\section*{Risk reduction by symmetrizing a wafer-map classifier}

\subsection*{1. Setting and statement}

\textbf{Grid.} Rectangular DRAM dies have width $a$ and height $b\neq a$. Grid lines run along both wafer axes, and the set of populated die sites is unchanged by both mirrors. Four operations then map dies onto dies:
\begin{equation}
G=\{e,v,h,r\},\qquad v:(x_1,x_2)\to(-x_1,x_2),\quad h:(x_1,x_2)\to(x_1,-x_2),\quad r=vh .
\end{equation}
Here $e$ is the identity and $r$ the half turn. A quarter turn gives a die the footprint $b\times a$, which is no die of the grid, so it is not in $G$. Each element is its own inverse, and all elements commute.

\textbf{Maps and labels.} A wafer map $x$ assigns pass or fail to each die site $d$. The group acts by $(sx)(d)=x(s^{-1}d)$, so $(st)x=s(tx)$. The label $Y$ is one of $K$ defect classes, coded as the unit vector $e_Y\in\mathbb{R}^K$. The random pair $(X,Y)$ is a wafer drawn from the process.

\textbf{Premise.} Moving the map by a symmetry and keeping its label leaves the joint law unchanged:
\begin{equation}
\Pr(X=sx,\,Y=k)=\Pr(X=x,\,Y=k)\qquad\text{for all } s\in G,\ x,\ k .
\end{equation}
The class names must therefore carry no orientation; Section 6 treats names that do.

\textbf{Classifier and risk.} Let $f(x)\in\mathbb{R}^K$ be the vector of predicted class probabilities. With $n=|G|$ (here $n=4$) define
\begin{equation}
g(x)=\frac1n\sum_{s\in G}f(sx),\qquad R(f)=E\,|f(X)-e_Y|^2 .
\end{equation}
The norm is Euclidean and sums over all $K$ classes, without a factor $1/K$.

\textbf{Result.}
\begin{equation}
\boxed{\,R(f)-R(g)=E\,|f(X)-g(X)|^2\,}
\end{equation}
The right side is non-negative. It vanishes if and only if $f=g$ on every map of positive probability.

\subsection*{2. Route A: orthogonal projection}

\textbf{Step A1: the space.} Let $\mathcal X$ be the finite set of maps with positive probability. Summing the premise over $k$ gives $\Pr(X=sx)=\Pr(X=x)$, so $\mathcal X$ is closed under $G$. On functions $u,w:\mathcal X\to\mathbb{R}^K$ take the inner product
\begin{equation}
\langle u,w\rangle=E\,[u(X)\cdot w(X)],\qquad \|u\|^2=\langle u,u\rangle .
\end{equation}

\textbf{Step A2: symmetries are isometries.} Put $(T_su)(x)=u(sx)$. Since $sX$ has the law of $X$,
\begin{equation}
\langle T_su,T_sw\rangle=\langle u,w\rangle ,\qquad\text{hence}\qquad T_s^{*}=T_s^{-1}=T_{s^{-1}} .
\end{equation}

\textbf{Step A3: averaging is an orthogonal projection.} Let $P=\frac1n\sum_sT_s$, so that $g=Pf$. From $T_sT_t=T_{ts}$,
\begin{equation}
P^2=\frac1{n^2}\sum_{s,t}T_{ts}=\frac1n\sum_uT_u=P,\qquad
P^*=\frac1n\sum_sT_{s^{-1}}=P .
\end{equation}
In the double sum each $u\in G$ occurs $n$ times.

\textbf{Step A4: remove the label noise.} Let $\eta(x)=E[e_Y\mid X=x]$, the vector of true class probabilities. Expand around $\eta$:
\begin{equation}
R(f)=\|f-\eta\|^2+E\,|\eta(X)-e_Y|^2+2E\,[(f-\eta)(X)\cdot(\eta(X)-e_Y)] .
\end{equation}
Given $X$, the factor $\eta(X)-e_Y$ has mean zero, so the last term vanishes. The middle term does not depend on $f$. Therefore
\begin{equation}
R(f)-R(g)=\|f-\eta\|^2-\|g-\eta\|^2 .
\end{equation}
The reduction is thus the same whether the error is measured against the observed label or against the true class probabilities.

\textbf{Step A5: the target is invariant.} Dividing the premise by $\Pr(X=sx)=\Pr(X=x)$ gives $\eta(sx)=\eta(x)$, that is $P\eta=\eta$.

\textbf{Step A6: Pythagoras.} Write
\begin{equation}
f-\eta=(1-P)(f-\eta)+P(f-\eta)=(f-g)+(g-\eta) .
\end{equation}
The two parts are orthogonal, because $\langle(1-P)u,Pu\rangle=\langle P(1-P)u,u\rangle=0$. Hence $\|f-\eta\|^2=\|f-g\|^2+\|g-\eta\|^2$. Inserting this in the difference of Step A4 gives the result.

\textbf{Consequence: split by parity.} The four characters $\chi$ of $G$ take values $\pm1$ and are fixed by the signs $\chi(v),\chi(h)$. Define
\begin{equation}
f_\chi=\frac14\sum_{s\in G}\chi(s)\,T_sf,\qquad T_sf_\chi=\chi(s)f_\chi,\qquad \sum_\chi f_\chi=f .
\end{equation}
For $\chi\neq\psi$ choose $s$ with $\chi(s)\psi(s)=-1$. The isometry gives $\langle f_\chi,f_\psi\rangle=-\langle f_\chi,f_\psi\rangle=0$. The trivial character yields $g$, so
\begin{equation}
R(f)-R(g)=\|f_{-+}\|^2+\|f_{+-}\|^2+\|f_{--}\|^2 ,
\end{equation}
where the first sign is $\chi(v)$ and the second $\chi(h)$. The three terms assign the removable risk to left--right bias, top--bottom bias and diagonal bias of the classifier.

\subsection*{3. Route B: spread of predictions over the four images}

This route works wafer by wafer. It uses neither a function space nor the conditional probabilities $\eta$.

\textbf{Step B1: a mean-and-spread identity.} For vectors $a_s$ with mean $\bar a=\frac1n\sum_sa_s$ and any fixed vector $y$,
\begin{equation}
\frac1n\sum_s|a_s-y|^2=|\bar a-y|^2+\frac1n\sum_s|a_s-\bar a|^2 .
\end{equation}
Proof: insert $a_s-y=(a_s-\bar a)+(\bar a-y)$ and expand. The cross term is $\frac2n(\bar a-y)\cdot\sum_s(a_s-\bar a)=0$.

\textbf{Step B2: apply it to one wafer.} Take $a_s=f(sX)$ and $y=e_Y$. Then $\bar a=g(X)$ and
\begin{equation}
\frac1n\sum_s|f(sX)-e_Y|^2=|g(X)-e_Y|^2+\frac1n\sum_s|f(sX)-g(X)|^2 .
\end{equation}

\textbf{Step B3: expectation of the left side.} By the premise $(sX,Y)$ has the law of $(X,Y)$. Each of the $n$ terms has expectation $R(f)$, and so has their mean.

\textbf{Step B4: expectation of the spread.} As $s$ runs through $G$, so does $st$ for fixed $t$. Hence
\begin{equation}
g(tx)=\frac1n\sum_sf(stx)=\frac1n\sum_uf(ux)=g(x) .
\end{equation}
Replace $g(X)$ by $g(sX)$ in the spread. Since $sX$ has the law of $X$,
\begin{equation}
E\,|f(sX)-g(X)|^2=E\,|f(sX)-g(sX)|^2=E\,|f(X)-g(X)|^2
\end{equation}
for every $s$.

\textbf{Step B5: collect.} The expectation of Step B2 reads $R(f)=R(g)+E|f(X)-g(X)|^2$, which is the result.

\textbf{Consequence: a pairwise form.} The spread of $n$ vectors equals $\frac1{2n^2}\sum_{s,t}|a_s-a_t|^2$, as expanding the squares about $\bar a$ shows. With $u=ts^{-1}$ and the invariance of the law of $X$,
\begin{equation}
R(f)-R(g)=\frac1{2n}\sum_{u\in G}E\,|f(X)-f(uX)|^2 .
\end{equation}
For the DRAM grid the prefactor is $1/8$, and three terms survive: $u=v,h,r$. No label enters, so under the premise the reduction can be estimated from unlabelled maps.

\subsection*{4. What each route assumes}

\textbf{Common to both.} $G$ is a finite group acting on the maps, the average has equal weights, and the loss is the squared Euclidean norm. Neither derivation uses that $f$ is trained, calibrated or normalized.

\textbf{Route A} uses the premise in two pieces:
\begin{itemize}
\item the law of $X$ is invariant (Step A2, isometry);
\item the true class probabilities are invariant, $\eta(sx)=\eta(x)$ (Step A5).
\end{itemize}
Together the pieces are equivalent to the premise, since $\Pr(X=x,Y=k)=\Pr(X=x)\,\eta_k(x)$. The route also needs the loss to come from an inner product, in Steps A4 and A6.

\textbf{Route B} uses the joint law directly in Step B3, the law of $X$ in Step B4, and the group property in the invariance of $g$. Squares enter through Step B1. For another real-valued loss $\ell(\cdot,Y)$ that is convex in the prediction, Jensen's inequality replaces Step B1 and gives
\begin{equation}
E\,\ell(g(X),Y)\le\frac1n\sum_sE\,\ell(f(sX),Y)=E\,\ell(f(X),Y) .
\end{equation}
The direction of the change then survives, while the formula for its size rests on the square.

\textbf{Without the premise.} Expanding $f-e_Y=(f-g)+(g-e_Y)$ gives, for any joint law,
\begin{equation}
R(f)-R(g)=E\,|f-g|^2+2E\,[(f-g)\cdot(g-e_Y)] .
\end{equation}
The premise makes the cross term vanish. Without it the term can have either sign, and averaging can raise the risk.

\textbf{Finite test lists.} A list of labelled wafers need not be invariant. Add to each pair $(x_i,y_i)$ its images $(sx_i,y_i)$ for all $s\in G$. The uniform law on the enlarged list satisfies the premise, so the result holds for averages over that list.

\subsection*{5. Check on a model process}

\textbf{Model.} Each die lies in one quadrant. Number the quadrants 1 (upper right), 2 (upper left), 3 (lower left), 4 (lower right), and let $q_i=1$ if quadrant $i$ is flagged for excess fails, otherwise $q_i=0$. The classifier sees the 16 flag patterns. The symmetries permute the flags:
\begin{equation}
v:\ 1\leftrightarrow2,\ 3\leftrightarrow4;\qquad h:\ 1\leftrightarrow4,\ 2\leftrightarrow3;\qquad r:\ 1\leftrightarrow3,\ 2\leftrightarrow4 .
\end{equation}
There are two classes. All parameters below are assumed.
\begin{itemize}
\item Background: flags are independent, each with probability 0.1.
\item Side excursion, with prior probability 0.3: the left or the right side is hit with equal chance. Flags are independent, with probability 0.7 on the hit side and 0.1 on the other.
\end{itemize}
Mirror $v$ exchanges the two equally likely sides and $h$ keeps each side, so the premise holds.

\textbf{Classifier.} The predicted excursion probability is
\begin{equation}
p(q)=\frac{1}{1+\exp[-(\beta+w_1q_1+w_2q_2+w_3q_3+w_4q_4)]} ,
\end{equation}
with assumed $\beta=$ −2.5 and weights $w_1,\dots,w_4=$ 2.5, 0.5, 0.8, 2.0. The right side has the larger weights. Since $f=(p,1-p)$, the squared error of a wafer is $2(p-y)^2$, with $y=1$ for an excursion and $y=0$ for background.

\textbf{Values.} Summing over the 16 patterns gives

\begin{tabular}{ll}
$R(f)$ & 0.3117\\
$R(g)$ & 0.2676\\
$E|f-g|^2$ & 0.04407\\
left--right part $\|f_{-+}\|^2$ & 0.0423\\
top--bottom part $\|f_{+-}\|^2$ & 3.44 × 10⁻⁴\\
diagonal part $\|f_{--}\|^2$ & 0.00143
\end{tabular}

The difference of the first two rows equals the third, and the three parity parts add up to it. The reduction is a fraction 0.141 of $R(f)$. Its largest part is the left--right one: this classifier loses most of its removable accuracy by treating the two sides differently.

\textbf{Broken premise.} Now let every excursion hit the right side, with all other parameters kept. Then $R(f)=$ 0.2001 and $R(g)=$ 0.2676, so averaging raises the risk. Here $E|f-g|^2=$ 0.04435, while the cross term is −0.1119 and outweighs it. The side now carries information about the class, and the average discards it.

Step B5, $R(f)=R(g)+E|f-g|^2$, is illustrated by plotting both of its sides, and $R(g)$ alone, against the share of excursions that hit the right side, with the excursion prior 0.3, the flag probabilities 0.1 and 0.7, and the classifier held fixed. The two sides agree only at equal shares, where the premise holds. Above a right-side share of 0.70, $R(f)$ lies below $R(g)$, and averaging raises the risk.

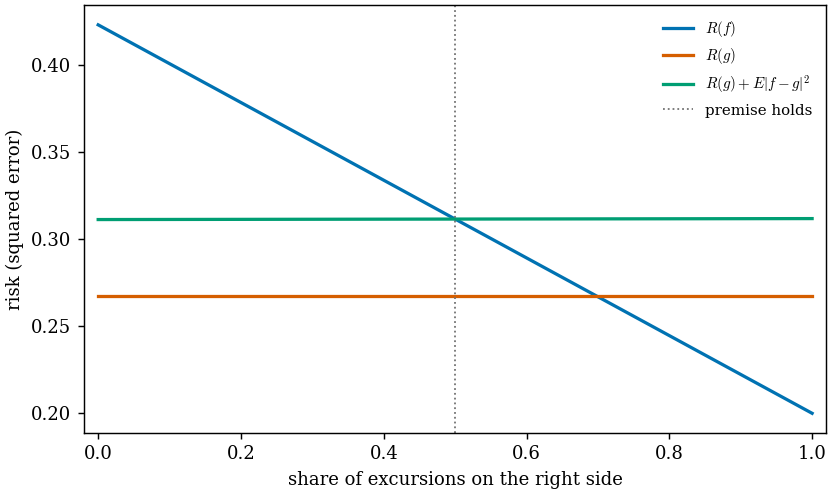

\subsection*{6. Labels that name a direction}

Suppose the classes include ``left side'' and ``right side''. A mirror then changes the label as well. Let $s$ send class $k$ to $sk$, and let $\rho(s)$ be the permutation matrix with $\rho(s)e_k=e_{sk}$. The premise becomes: $(sX,sY)$ has the law of $(X,Y)$. The average must turn each prediction back:
\begin{equation}
g(x)=\frac1n\sum_{s\in G}\rho(s)^{T}f(sx) .
\end{equation}
Substituting $u=st$ gives $g(tx)=\rho(t)g(x)$. Route B carries over with $a_s=\rho(s)^Tf(sX)$. Permutation matrices preserve length, so
\begin{equation}
|a_s-e_Y|=|f(sX)-e_{sY}|,\qquad |a_s-g(X)|=|f(sX)-g(sX)| .
\end{equation}
The expected squares are $R(f)$ and $E|f-g|^2$, and Step B1 again yields
\begin{equation}
R(f)-R(g)=E\,|f(X)-g(X)|^2 .
\end{equation}